# Appendix: Hückel values of the para, ring and multicentre delocalisation indices

## 1. Premises and conventions

The system is a planar ring of $N$ equivalent centres, numbered $r=0,1,\dots,N-1$, with indices read modulo $N$. Each centre carries one $\pi$ orbital $\chi_r$. The premises are:

1. The orbitals $\chi_r$ are orthonormal.
2. The effective one-electron Hamiltonian $h$ has the elements $h_{rr}=\alpha$ and $h_{r,r\pm1}=\beta<0$, and all its other elements vanish.
3. The ring contains $N=4n+2$ $\pi$ electrons, with $n\ge1$.
4. The state is the single determinant in which the lowest orbitals are doubly occupied.

The separation of two centres is $d=s-r$. In the six-membered ring, $d=1,2,3$ are the ortho, meta and para separations. With molecular orbitals $\psi_k=\sum_r c_{rk}\chi_r$, the bond-order matrix is

$$P_{rs}=2\sum_{k}^{\text{occ}}c_{rk}\,c_{sk}^{*}. \tag{1}$$

The factor 2 counts the two spins, so $P_{rr}$ is the $\pi$ population of centre $r$. A unitary mixing of the occupied orbitals among themselves leaves the sum in (1) unchanged, so complex orbitals may be used in place of real ones.

The indices below refer to the $\pi$ electrons of this model.

## 2. Orbitals and occupation

The eigenvalue equation reads

$$\alpha c_r+\beta\,(c_{r-1}+c_{r+1})=\varepsilon c_r .$$

Insert $c_{rk}=N^{-1/2}e^{2\pi i kr/N}$. The two neighbour terms then contribute $e^{-2\pi ik/N}+e^{2\pi ik/N}=2\cos(2\pi k/N)$ times $c_{rk}$, so that

$$\varepsilon_k=\alpha+2\beta\cos\frac{2\pi k}{N}. \tag{2}$$

Closure of the ring, $c_{r+N}=c_r$, requires an integer $k$. Values of $k$ that differ by $N$ give the same orbital, so the $N$ distinct orbitals are labelled by $k=-(N/2-1),\dots,N/2$. They are orthonormal, because the geometric sum $\sum_r e^{2\pi i(k-k')r/N}$ vanishes for $k\neq k'$ in this set and equals $N$ for $k=k'$.

The cosine falls as its argument grows from 0 to $\pi$, and $\beta$ is negative. Hence $\varepsilon_k$ rises with $|k|$. The orbital $k=0$ and the pairs $k=\pm1,\dots,\pm n$ are $2n+1$ orbitals, and they hold $4n+2=N$ electrons. The occupied set is therefore $-n\le k\le n$.

This set is separated from the rest by a gap. From $n=(N-2)/4$ it follows that $2\pi n/N=\pi/2-\pi/N$ and $2\pi(n+1)/N=\pi/2+\pi/N$. Therefore

$$\varepsilon_{n+1}-\varepsilon_n=2\beta\left[-\sin\frac{\pi}{N}-\sin\frac{\pi}{N}\right]=4|\beta|\sin\frac{\pi}{N}>0. \tag{3}$$

The determinant of premise 4 is thus unique.

## 3. The bond-order matrix

Since $P$ is symmetric under $d\to-d$, the sign of the exponent is immaterial. Equation (1) becomes

$$P(d)=\frac{2}{N}\sum_{k=-n}^{n}e^{ik\theta},\qquad \theta=\frac{2\pi d}{N}.$$

Multiply the sum by $e^{i\theta/2}-e^{-i\theta/2}=2i\sin(\theta/2)$. Neighbouring terms cancel, and the two ends remain:

$$2i\sin\frac{\theta}{2}\sum_{k=-n}^{n}e^{ik\theta}=e^{i(n+1/2)\theta}-e^{-i(n+1/2)\theta}=2i\sin\!\left[\left(n+\tfrac12\right)\theta\right].$$

Because $n+\tfrac12=N/4$, the argument on the right is $(N/4)(2\pi d/N)=\pi d/2$. For $d$ not a multiple of $N$,

$$\boxed{P(d)=\frac{2\sin(\pi d/2)}{N\sin(\pi d/N)}} \tag{4}$$

For $d=0$ each of the $2n+1=N/2$ terms equals 1, and $P(0)=1$. Each centre carries one $\pi$ electron.

Three properties follow from (4).

**Both ways round the ring agree.** Since $N/2$ is odd, $\sin[\pi(N-d)/2]=\sin(\pi d/2)$. Also $\sin[\pi(N-d)/N]=\sin(\pi d/N)$. Hence $P(N-d)=P(d)$.

**Even separations give zero.** For even $d$, other than multiples of $N$, the numerator $\sin(\pi d/2)$ vanishes and the denominator does not.

**Opposite centres.** The separation $d=N/2=2n+1$ is odd. There the denominator is $N$, and

$$P(N/2)=\frac{2(-1)^n}{N}. \tag{5}$$

For $N=6$, where $\sin(\pi/6)=1/2$, the values are

$$P(1)=\frac23,\qquad P(2)=0,\qquad P(3)=-\frac13. \tag{6}$$

## 4. Two-centre delocalisation indices

Let $\hat n_r=\sum_\sigma a^\dagger_{r\sigma}a_{r\sigma}$ count the $\pi$ electrons on centre $r$. The delocalisation index of two different centres is defined here by the covariance of their populations:

$$\delta_{rs}=-2\left(\langle\hat n_r\hat n_s\rangle-\langle\hat n_r\rangle\langle\hat n_s\rangle\right),\qquad r\neq s. \tag{7}$$

For a single determinant, Wick's theorem reduces the four-operator average to products of pair averages. The product $\langle\hat n_r\rangle\langle\hat n_s\rangle$ cancels in (7), and the exchange pairing remains:

$$\langle\hat n_r\hat n_s\rangle-\langle\hat n_r\rangle\langle\hat n_s\rangle=\sum_{\sigma\sigma'}\langle a^\dagger_{r\sigma}a_{s\sigma'}\rangle\langle a_{r\sigma}a^\dagger_{s\sigma'}\rangle .$$

For $r\neq s$ the operators in the second factor anticommute, which gives $\langle a_{r\sigma}a^\dagger_{s\sigma'}\rangle=-\langle a^\dagger_{s\sigma'}a_{r\sigma}\rangle$. In a closed shell the pair averages vanish for $\sigma\neq\sigma'$ and equal $P_{rs}/2$ for $\sigma=\sigma'$, where $P$ is real. The covariance is therefore $-2(P_{rs}/2)^2=-P_{rs}^2/2$, and

$$\delta_{rs}=P_{rs}^2. \tag{8}$$

The delocalisation index is the squared bond order. With (4),

$$\delta(d)=\frac{4\sin^2(\pi d/2)}{N^2\sin^2(\pi d/N)}. \tag{9}$$

For the six-membered ring, (6) gives

$$\delta_{\text{ortho}}=\frac49,\qquad \delta_{\text{meta}}=0,\qquad \delta_{\text{para}}=\frac19. \tag{10}$$

The para delocalisation index of a six-membered ring is the mean of $\delta$ over its three para pairs. The pairs are equivalent here, so the index is $1/9$. It exceeds the meta value although the para centres are farther apart along the ring, because the numerator of (9) vanishes at $d=2$ and equals 4 at $d=3$.

**Sum rule.** Orthonormality of the occupied orbitals gives $P^2=2P$. The diagonal element of this matrix equation is $\sum_sP_{rs}^2=2P_{rr}=2$. Removing the term $s=r$, which equals 1, leaves

$$\sum_{s\neq r}\delta_{rs}=1. \tag{11}$$

For six centres the sum has two ortho terms, two meta terms and one para term: $2\cdot\frac49+0+\frac19=1$. The para index is thus one ninth of the total delocalisation of a centre.

For a general ring, (5) gives $\delta(N/2)=4/N^2$. The index between opposite centres decreases with the square of the ring size, while the sum (11) stays fixed.

## 5. The ring index as a cyclic product

Define the overlap of two occupied orbitals on centre $r$ as $S_{ij}(r)=c_{ri}^{*}c_{rj}$. The ring index for the centres taken in the order $0,1,\dots,N-1$ is defined as

$$I_N=2^N\sum_{i_0,\dots,i_{N-1}}^{\text{occ}}S_{i_0i_1}(0)\,S_{i_1i_2}(1)\cdots S_{i_{N-1}i_0}(N-1). \tag{12}$$

Each orbital label occurs in two neighbouring factors. The label $i_{r+1}$ occurs in $c_{r,i_{r+1}}$, which comes from $S(r)$, and in $c^{*}_{r+1,i_{r+1}}$, which comes from $S(r+1)$. The sum over this label is

$$\sum_{i}^{\text{occ}}c_{ri}\,c^{*}_{r+1,i}=\frac{P_{r,r+1}}{2}.$$

There are $N$ such sums, and their factors $1/2$ cancel the prefactor $2^N$. Hence

$$I_N=P_{01}P_{12}\cdots P_{N-1,0}. \tag{13}$$

The same construction with two centres gives $4\sum_{ij}S_{ij}(r)S_{ji}(s)=P_{rs}P_{sr}=\delta_{rs}$. The two-centre index (8) and the ring index (13) thus share one normalisation.

All $N$ factors in (13) are neighbour bond orders. Setting $d=1$ in (4) gives

$$\boxed{I_N=g_N^{\,N},\qquad g_N=P(1)=\frac{2}{N\sin(\pi/N)}} \tag{14}$$

For $N=6$ this is $I_6=(2/3)^6=64/729$.

## 6. Dependence on ring size

Write $x=\pi/N$. Then

$$g_N=\frac{2}{\pi}\,\frac{x}{\sin x}. \tag{15}$$

The derivative of $x/\sin x$ is $(\sin x-x\cos x)/\sin^2x$. Its numerator vanishes at $x=0$ and has the derivative $x\sin x$, which is positive for $0<x<\pi$. So $x/\sin x$ increases with $x$, and $g_N$ decreases as $N$ grows. Since $x/\sin x\to1$ as $x\to0$,

$$\frac{2}{\pi}<g_N\le\frac23\quad(N\ge6),\qquad \lim_{N\to\infty}g_N=\frac2\pi. \tag{16}$$

The upper bound is reached at $N=6$.

The ring index behaves differently. By (16), $0<I_N\le(2/3)^N$, so $I_N\to0$. For the leading behaviour, use $\sin x=x-x^3/6+O(x^5)$, which gives $\ln(x/\sin x)=x^2/6+O(x^4)$. Multiplication by $N$ yields

$$\ln I_N=N\ln\frac2\pi+\frac{\pi^2}{6N}+O(N^{-3}). \tag{17}$$

The second term tends to zero, so $I_N/(2/\pi)^N\to1$. The index falls exponentially with the number of centres, although the neighbour bond order approaches a finite limit.

This decides how rings of different size can be compared. Suppose two rings with $N$ and $N'$ centres had the same neighbour bond order $g$, with $0<g<1$. Their ring indices would differ by the factor $g^{N-N'}$, which reflects the number of links alone. Their roots $I_N^{1/N}$ and $I_{N'}^{1/N'}$ would both equal $g$. The root removes the trivial dependence on the number of factors and leaves the geometric mean of the bond orders around the ring:

$$I_N^{1/N}=g_N\;\longrightarrow\;\frac2\pi. \tag{18}$$

The remaining variation of the root with $N$ is that of the bond order itself.

The number of centres $N$ takes the first seven values $4n+2$ with $n\ge1$ in the plot, which shows the ring index $I_N$ and its root $I_N^{1/N}$ on a logarithmic scale. The index falls by orders of magnitude and follows the line $(2/\pi)^N$, while the root stays close to its limit $2/\pi$.

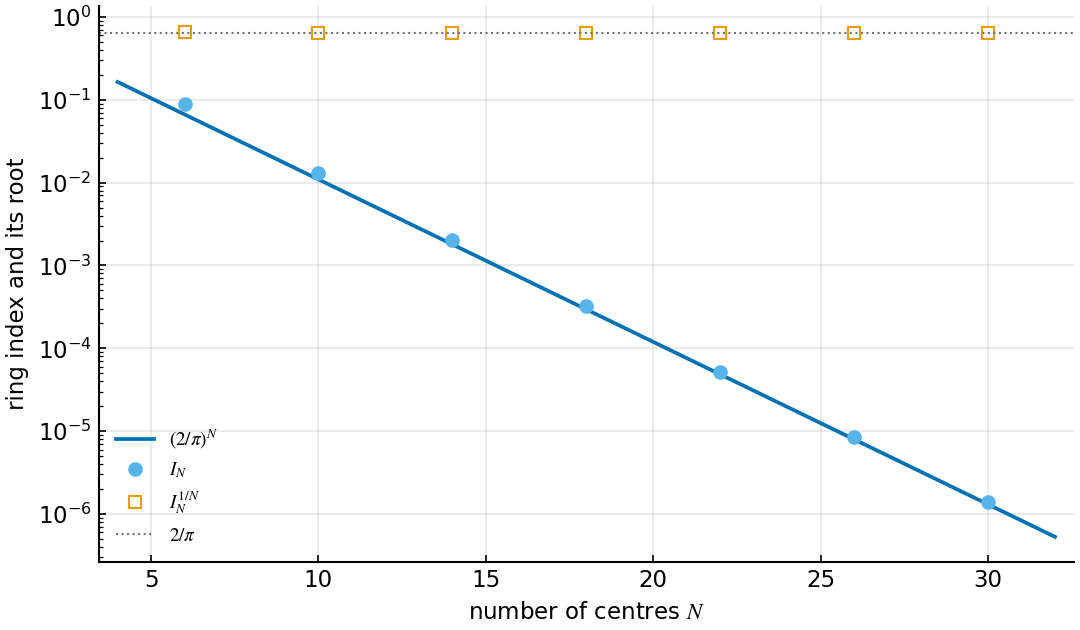

**Relation to the energy.** The total $\pi$ energy is $E_\pi=\sum_{rs}P_{rs}h_{sr}$. The diagonal terms give $N\alpha$. Each of the $N$ links contributes twice, once for each order of its indices, so that

$$E_\pi=N\alpha+2N\beta g_N,\qquad I_N^{1/N}=\frac{E_\pi-N\alpha}{2N\beta}. \tag{19}$$

The root of the ring index is thus the $\pi$ bonding energy per link in units of $2\beta$. For $N=6$, (19) gives $E_\pi-6\alpha=8\beta$. The orbital energies (2) give the same value: $2(2\beta+\beta+\beta)=8\beta$.

## 7. Sum over all orderings of six centres

The ring index uses the order of the centres along the ring. A multicentre index that does not presuppose an order sums the cyclic product over every closed path that visits each centre once. The convention here counts a path once, whatever its starting point and direction:

$$M_6=\sum_{\text{closed paths}}P_{ab}P_{bc}P_{cd}P_{de}P_{ef}P_{fa}. \tag{20}$$

Each path corresponds to $2\cdot6=12$ ordered lists of the centres, so a sum over all $6!$ lists would be $12M_6$.

By (6), two different centres of equal parity have $P=0$. A path contributes if its centres alternate between even and odd numbers. Start each such path at centre 0 and choose the direction in which centre 2 precedes centre 4. The path is then $0,a,2,b,4,c,0$, where $(a,b,c)$ is a permutation of $(1,3,5)$. There are six paths.

An odd centre is adjacent to two even centres and opposite to the third. Centre 1 is opposite to 4, centre 3 to 0, and centre 5 to 2. Position $a$ lies between 0 and 2 in the path, so the two links there contribute

- $\frac23\cdot\frac23=\frac49$ if $a=1$,
- $\frac23\cdot\left(-\frac13\right)=-\frac29$ if $a=3$ or $a=5$.

By rotation, the same holds at position $b$ with $b=3$ as the favoured choice, and at $c$ with $c=5$. The six permutations fall into three classes:

| Permutations $(a,b,c)$ | Number | Product for each |
|---|---|---|
| $(1,3,5)$ | 1 | $(4/9)^3=64/729$ |
| one centre in its favoured position | 3 | $(4/9)(-2/9)^2=16/729$ |
| no centre in its favoured position | 2 | $(-2/9)^3=-8/729$ |

Two centres cannot be in their favoured positions without the third, so the list is complete. The sum is

$$M_6=\frac{64+3\cdot16-2\cdot8}{729}=\frac{96}{729}=\frac{32}{243}. \tag{21}$$

The first class is the ring index $I_6$. The paths that use para links raise the total to $\frac32I_6$.

## 8. Numerical illustration: benzene

Benzene is represented by the ring of Section 1 with $N=6$ and $n=1$. No value of $\alpha$ or $\beta$ is needed, since the bond orders do not depend on them for $\beta<0$.

The bond orders can be checked without the orbitals. Let $A$ be the matrix with $A_{r,r\pm1}=1$ and zeros elsewhere, so that $h=\alpha\mathbf 1+\beta A$. By (2), the eigenvalues of $A$ are $2,1,1,-1,-1,-2$, and the positive ones belong to the occupied orbitals. The matrix $P$ has the same eigenvectors, with eigenvalue 2 for occupied and 0 for empty orbitals. The odd polynomial $(7a-a^3)/6$ equals $+1$ at $a=1$ and $a=2$, and $-1$ at $a=-1$ and $a=-2$. Hence

$$P=\mathbf 1+\frac{7A-A^3}{6}. \tag{22}$$

The elements of $A^3$ count walks of three steps along the ring. There are three such walks to an ortho centre, none to a meta centre and two to the para centre. Equation (22) therefore gives $(7-3)/6=2/3$, $0$ and $-2/6=-1/3$, in agreement with (6).

In decimal form the two-centre results are:

| Pair | $d$ | Bond order $P$ | Index $\delta=P^2$ |
|---|---|---|---|
| ortho | 1 | 0.667 | 0.444 |
| meta | 2 | 0 | 0 |
| para | 3 | −0.333 | 0.111 |

The two ortho partners of a centre account for 88.9 % of its delocalisation sum (11), and the para partner for 11.1 %.

The ring index is $I_6=$ 0.0878, and the sum over all closed paths is $M_6=$ 0.132. The sixth root of the ring index returns the ortho bond order, 0.6667.

For the comparison of ring sizes, take a model ring with $N=10$ that obeys the same premises. Its ring index is 0.0129, and the tenth root of this index is 0.6472. The ring index of benzene is larger by a factor of 6.81, whereas the roots differ by a factor of 1.030. The limit of the root for large rings is $2/\pi=$ 0.6366. The large ratio of the raw indices thus arises mainly from the four additional factors in the product, and the root shows how close the neighbour bond orders of the two rings are.